# Transmission of a diffusely scattering sphere with two ports

## The statement and its premises

A hollow sphere of inner radius $R$ has area $S=4\pi R^2$. A plane cuts off a cap of curved area $S_1$. The cap is removed, and the opening left behind is a flat disc of area $A_1$, called port 1. A second plane makes port 2 in the same way, with curved area $S_2$ and flat area $A_2$. The two caps have no point in common, so a wall of area $S-S_1-S_2>0$ remains.

The premises are these.

1. The flow is free-molecular: a molecule flies in a straight line from one surface to the next, without meeting another molecule.
2. A molecule that strikes the wall leaves again from the point of impact. Its new direction follows the cosine law and is independent of its earlier path.
3. Molecules enter through port 1 evenly over the flat disc, also with the cosine law.
4. A molecule that crosses a port outward is counted as gone.

The cosine law says that a molecule leaves into the solid angle $d\Omega$, at angle $\theta$ to the normal, with probability $\cos\theta\,d\Omega/\pi$. Over the hemisphere this sums to

$$\frac1\pi\int_0^{\pi/2}\cos\theta\;2\pi\sin\theta\,d\theta=1 .$$

Let $W_{12}$ be the probability that a molecule entering through port 1 finally leaves through port 2. The claim is

$$A_1W_{12}=\frac{S_1S_2}{S_1+S_2},\qquad A_1=S_1\left(1-\frac{S_1}{S}\right),$$

wherever the two disjoint ports lie. The comments below supply the steps in order.

## Comment 1, on "port area": there are two areas

Let the rim of port 1 be seen from the centre of the sphere at half-angle $\alpha_1$ from the port axis. The curved area of the cap is a sum over rings of radius $R\sin t$ and width $R\,dt$:

$$S_1=\int_0^{\alpha_1}2\pi R^2\sin t\,dt=2\pi R^2(1-\cos\alpha_1).$$

The flat disc has radius $R\sin\alpha_1$, hence

$$A_1=\pi R^2\sin^2\alpha_1=\pi R^2(1-\cos\alpha_1)(1+\cos\alpha_1).$$

The first factor is contained in $S_1$. For the second, $S_1/S=(1-\cos\alpha_1)/2$ gives $1+\cos\alpha_1=2(1-S_1/S)$. Therefore

$$A_1=\frac{S_1}{2}\cdot 2\left(1-\frac{S_1}{S}\right)=S_1\left(1-\frac{S_1}{S}\right).$$

The flat area is the smaller of the two. It measures how many molecules enter from outside. The curved area will turn out to measure how many molecules inside find the port. The derivation needs both, each in its own place.

## Comment 2, on "the wall scatters evenly": why one flight suffices

Take a wall point $P$ and another point $P'$ of the full sphere, with an area element $dS'$ around it. Let $d$ be the length of the chord $PP'$. Let $\theta$ and $\theta'$ be the angles between the chord and the inward normals at its two ends.

The normals point to the centre $O$. Since $OP=OP'=R$, the triangle $OPP'$ is isosceles, and so $\theta=\theta'$. The perpendicular from $O$ halves the chord, which gives

$$\frac d2=R\cos\theta,\qquad \cos\theta=\cos\theta'=\frac{d}{2R}.$$

Seen from $P$, the element $dS'$ fills the solid angle $d\Omega=\cos\theta'\,dS'/d^2$. The probability that a molecule leaving $P$ flies toward $dS'$ is thus

$$\frac{\cos\theta}{\pi}\,\frac{\cos\theta'\,dS'}{d^2}=\frac{1}{\pi d^2}\,\frac{d^2}{4R^2}\,dS'=\frac{dS'}{4\pi R^2}=\frac{dS'}{S}.$$

The chord length has cancelled. A near element is seen at grazing angles, and a far element is seen face on. On a sphere the two effects compensate for every pair of points. The landing point is therefore distributed evenly over the full sphere, and the starting point leaves no trace in it.

Here "full sphere" includes the two removed caps. They serve as geometrical surfaces on which a straight path, prolonged through a port, would end.

## Comment 3, on "the chance of hitting a port": curved area, not flat area

A molecule leaves the wall at $P$, and its straight path is prolonged to the sphere at $P'$. It has to be shown that the path crosses disc 1 exactly when $P'$ lies on cap 1.

Plane 1 divides space into an outer side, which holds cap 1, and an inner side, which holds the rest of the sphere. The point $P$ is on the inner side.

- If $P'$ is on cap 1, the chord must cross plane 1. It runs inside the ball, and the part of plane 1 inside the ball is disc 1. So the chord crosses disc 1.
- If $P'$ is not on cap 1, both ends are on the inner side. A half-space is convex, so the whole chord stays there and misses disc 1.

The same holds for port 2. Since the caps are disjoint, a path that ends on cap 1 doesn't end on cap 2, and by the second point it misses disc 2. One port therefore can't intercept a molecule bound for the other. Rims have no area and carry no probability.

With the even distribution of comment 2, one flight from any wall point has three outcomes:

$$p_1=\frac{S_1}{S},\qquad p_2=\frac{S_2}{S},\qquad p_w=\frac{S-S_1-S_2}{S}.$$

These are the probabilities of leaving by port 1, leaving by port 2 and striking the wall again. The flat areas $A_1$ and $A_2$ don't appear.

## Comment 4, on "the first flight": the entering molecule starts on a disc

Comment 2 used a start on the sphere. An entering molecule starts on the flat disc, where that argument doesn't apply directly. Its landing distribution needs a separate proof.

Consider all directed lines that cross disc 1 inward and end on an element $dS'$ outside cap 1. By premise 3, the probability of this set is

$$\frac{1}{A_1}\int\!\!\int \frac{\cos\theta}{\pi}\,dA\,d\Omega ,$$

where $dA$ is an element of the disc, and the integral runs over the lines of the set.

**The lines can be labelled by points of the cap.** Prolong each line backward from the disc. It enters the outer side of plane 1 and meets cap 1 in one point. Conversely, a chord from a point of cap 1 to a point outside the cap changes sides of plane 1 once, and it does so through disc 1. The correspondence is one-to-one.

**The measure is the same on both surfaces.** Hold the direction of the lines fixed. Then $\cos\theta\,dA$ is the area of $dA$ projected onto a plane perpendicular to this direction. Moving each starting point backward along its own line, from disc to cap, doesn't change its projection. If $dS$ is the matching element of the cap, and $\theta_c$ the angle between the line and the inward normal there, then

$$\cos\theta\,dA=\cos\theta_c\,dS .$$

This holds for each direction, and so it holds after integration over $d\Omega$.

**The cap integral is known.** On the cap, both ends of each line are on the sphere, and comment 2 applies. Each $dS$ contributes $dS\,dS'/S$, so the double integral equals $S_1\,dS'/S$. The landing probability is

$$\frac{S_1}{A_1S}\,dS'=\frac{dS'}{S-S_1},$$

where $A_1=S_1(S-S_1)/S$ from comment 1 was inserted.

The first landing point is thus even as well, over the sphere without cap 1. The density sums to 1 over the area $S-S_1$, as it must: a molecule moving inward from a flat disc can't recross the plane of that disc on the same straight flight.

To read off the outcomes, the path must cross disc 2 exactly when it is aimed at cap 2. The rim of disc 1 lies on the inner side of plane 2, because the caps are disjoint. The disc is the convex hull of its rim, so it lies there too. The half-space argument of comment 3 then works with a start on disc 1. The first flight gives

$$f_2=\frac{S_2}{S-S_1},\qquad f_w=\frac{S-S_1-S_2}{S-S_1},\qquad f_2+f_w=1 .$$

Here $f_2$ is the probability of direct passage, and $f_w$ that of a first impact on the wall.

## Comment 5, on "after many reflections": the series and its sum

Let $Q$ be the probability that a molecule now leaving the wall finally exits by port 2. By comment 3, the three outcomes of a flight are the same from every wall point, so $Q$ is one number for the whole wall.

The molecule may leave by port 2 on its next flight, or after one further impact, or after two, and so on. By premise 2 the flights are independent, and therefore

$$Q=p_2+p_wp_2+p_w^2p_2+\dots=p_2\sum_{k=0}^{\infty}p_w^k=\frac{p_2}{1-p_w}.$$

The series converges because $p_w<1$. Since $1-p_w=p_1+p_2$,

$$Q=\frac{p_2}{p_1+p_2}=\frac{S_2}{S_1+S_2}.$$

The total sphere area has dropped out. A larger wall delays the exit without shifting the odds between the ports. The probability of staying inside for $k$ more impacts is $p_w^k$, which tends to zero, so every molecule leaves with probability one.

## Comment 6, on "hence the result": the assembly

An entering molecule reaches port 2 either directly or by way of the wall:

$$W_{12}=f_2+f_wQ=\frac{S_2}{S-S_1}+\frac{S-S_1-S_2}{S-S_1}\,\frac{S_2}{S_1+S_2}.$$

Take out the common factor and bring the rest to one denominator:

$$W_{12}=\frac{S_2}{S-S_1}\,\frac{(S_1+S_2)+(S-S_1-S_2)}{S_1+S_2}=\frac{S}{S-S_1}\,\frac{S_2}{S_1+S_2}.$$

Multiplication by $A_1=S_1(S-S_1)/S$ cancels both $S$ and $S-S_1$:

$$\boxed{A_1W_{12}=\frac{S_1S_2}{S_1+S_2}}$$

No step used the angle between the port axes. Disjointness of the caps was the one condition placed on their position.

The factor $S/(S-S_1)$ in $W_{12}$ is larger than 1. It records that an entering molecule can't leave by port 1 on its first flight, whereas a molecule coming from the wall can.

## Comment 7, on "as one checks": two tests by hand

**Vanishing wall.** Let the two caps grow until their rims meet and $S_1+S_2=S$. The ports then become one and the same disc, seen from its two sides, and every entering molecule must pass. The formula agrees: $A_1=S_1S_2/S$, and the right side is also $S_1S_2/S$, so $W_{12}=1$.

**Exchange of the ports.** The right side is unchanged when the labels 1 and 2 are exchanged. Hence

$$A_1W_{12}=A_2W_{21}.$$

With equal gas on both sides, as many molecules pass from 1 to 2 as from 2 to 1. The sphere drives no net flow by its shape.

## Comment 8, on "two apertures in series": what flat areas would give

The reciprocal of the result is a sum of two port terms:

$$\frac{1}{A_1W_{12}}=\frac1{S_1}+\frac1{S_2}.$$

This has the form of two resistances in series, with curved areas in the denominators. To compare it with flat areas, split the reciprocal of $A_1$:

$$\frac1{A_1}=\frac{S}{S_1(S-S_1)}=\frac1{S_1}+\frac1{S-S_1}.$$

The same holds for port 2, and so

$$\frac{1}{A_1W_{12}}=\frac1{A_1}+\frac1{A_2}-\frac1{S-S_1}-\frac1{S-S_2}.$$

The two subtracted terms are positive. The flat-area rule $A_1A_2/(A_1+A_2)$ therefore gives too small a value for every sphere of this kind. 

How far does the flat-area rule fall short as the ports widen? The plot shows both transmitting areas, divided by $S$, for two equal ports on opposite sides of the sphere, with caps no larger than a hemisphere. The curves nearly coincide for small ports and then separate, until the flat-area rule gives only half the correct value where the two rims meet at the equator.

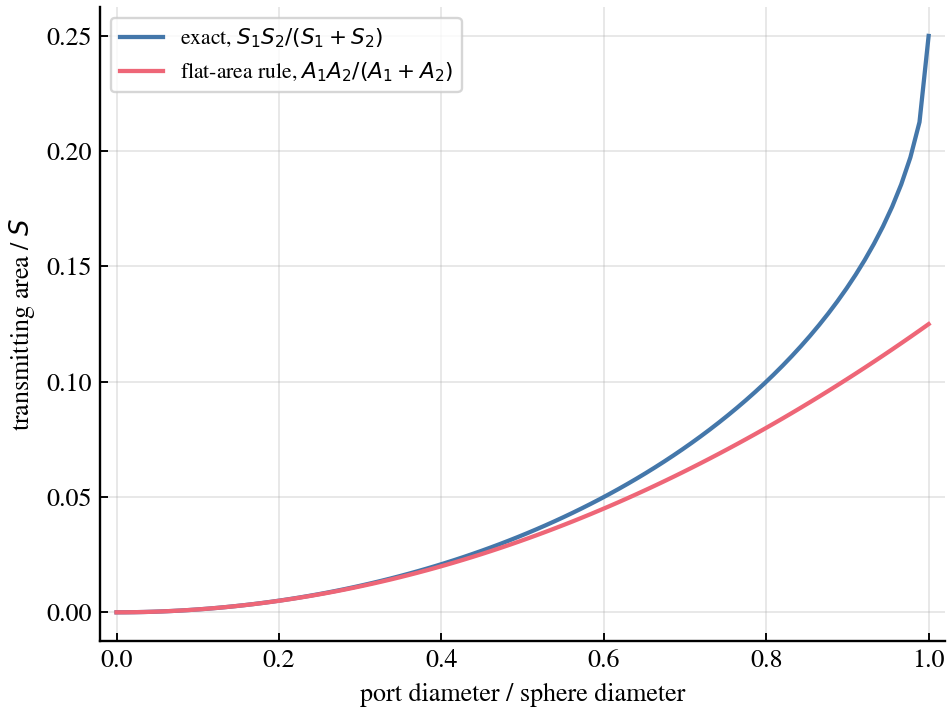

## Comment 9, on "the gas mixes in the vessel": the number of wall impacts

The same probabilities give the mean number $N_w$ of wall impacts per entering molecule. The first impact occurs with probability $f_w$, and each further one with an additional factor $p_w$. The mean of a count is the sum of the probabilities that it reaches at least 1, at least 2, and so on:

$$N_w=f_w\sum_{k=0}^{\infty}p_w^k=\frac{f_w}{1-p_w}=\frac{S\,(S-S_1-S_2)}{(S-S_1)(S_1+S_2)}.$$

The average runs over all molecules that enter through port 1, whichever port they leave by.

## Comment 10, on "the conductance follows": from probability to flow

Let a gas at rest, with number density $n$, temperature $T$ and molecular mass $m$, stand outside port 1 with a Maxwell distribution. Let $g(v)$ be the distribution of speeds. Directions are isotropic, so the share $d\Omega/4\pi$ of the molecules moves into $d\Omega$. Those with speed $v$ cross unit area of the disc at the rate

$$n\,v\cos\theta\;g(v)\,dv\,\frac{d\Omega}{4\pi}.$$

The dependence on direction is $\cos\theta$, which is premise 3. Integration over speed gives the mean speed $\bar v$, and integration of $\cos\theta\,d\Omega$ over the hemisphere gives $\pi$. The rate per unit area is

$$\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

Now let gases of densities $n_1$ and $n_2$, at the same temperature, stand outside the two ports. In the steady state the net number of molecules passing from 1 to 2 per unit time is

$$\dot N=\frac{\bar v}{4}\left(n_1A_1W_{12}-n_2A_2W_{21}\right)=C\,(n_1-n_2),$$

where the exchange relation of comment 7 was used. The conductance is

$$C=\frac{\bar v}{4}\,\frac{S_1S_2}{S_1+S_2}.$$

The wall temperature doesn't enter $C$, because $W_{12}$ depends on directions and not on speeds.

## Numerical illustration: helium process gas in a mixing sphere

A spherical mixing volume has an inner diameter of 50 mm. Helium enters through port 1, of flat diameter 5 mm, and port 2 has a flat diameter of 16 mm. The port axes are perpendicular, and both caps are smaller than a hemisphere. The gas outside the ports is at 300 K, and the atomic mass is 4.0026 amu. The five premises of flow, wall, entry, exit and Maxwell gas are taken to hold.

The half-angles follow from $\sin\alpha_i=d_i/(2R)$, where $d_i$ is the port diameter. They are 5.74° and 18.7°. Their sum is less than a right angle, so the caps are disjoint.

| Quantity | Value |
|---|---|
| Sphere area $S$ | 7854 mm² |
| Curved area $S_1$ | 19.68 mm² |
| Curved area $S_2$ | 206.5 mm² |
| Flat area $A_1$ | 19.63 mm² |
| Flat area $A_2$ | 201.1 mm² |
| $A_1W_{12}=S_1S_2/(S_1+S_2)$ | 17.97 mm² |
| Flat-area rule $A_1A_2/(A_1+A_2)$ | 17.89 mm² |
| $W_{12}$ | 0.9153 |
| $W_{21}$ | 0.08938 |
| Mean wall impacts $N_w$ | 33.8 |

The correct transmitting area exceeds the flat-area value by 0.46 percent. The mean speed is 1260 m/s, and the conductance between the two ports is

$$C=\frac{\bar v}{4}\,A_1W_{12}=$$ 0.00566 m³/s.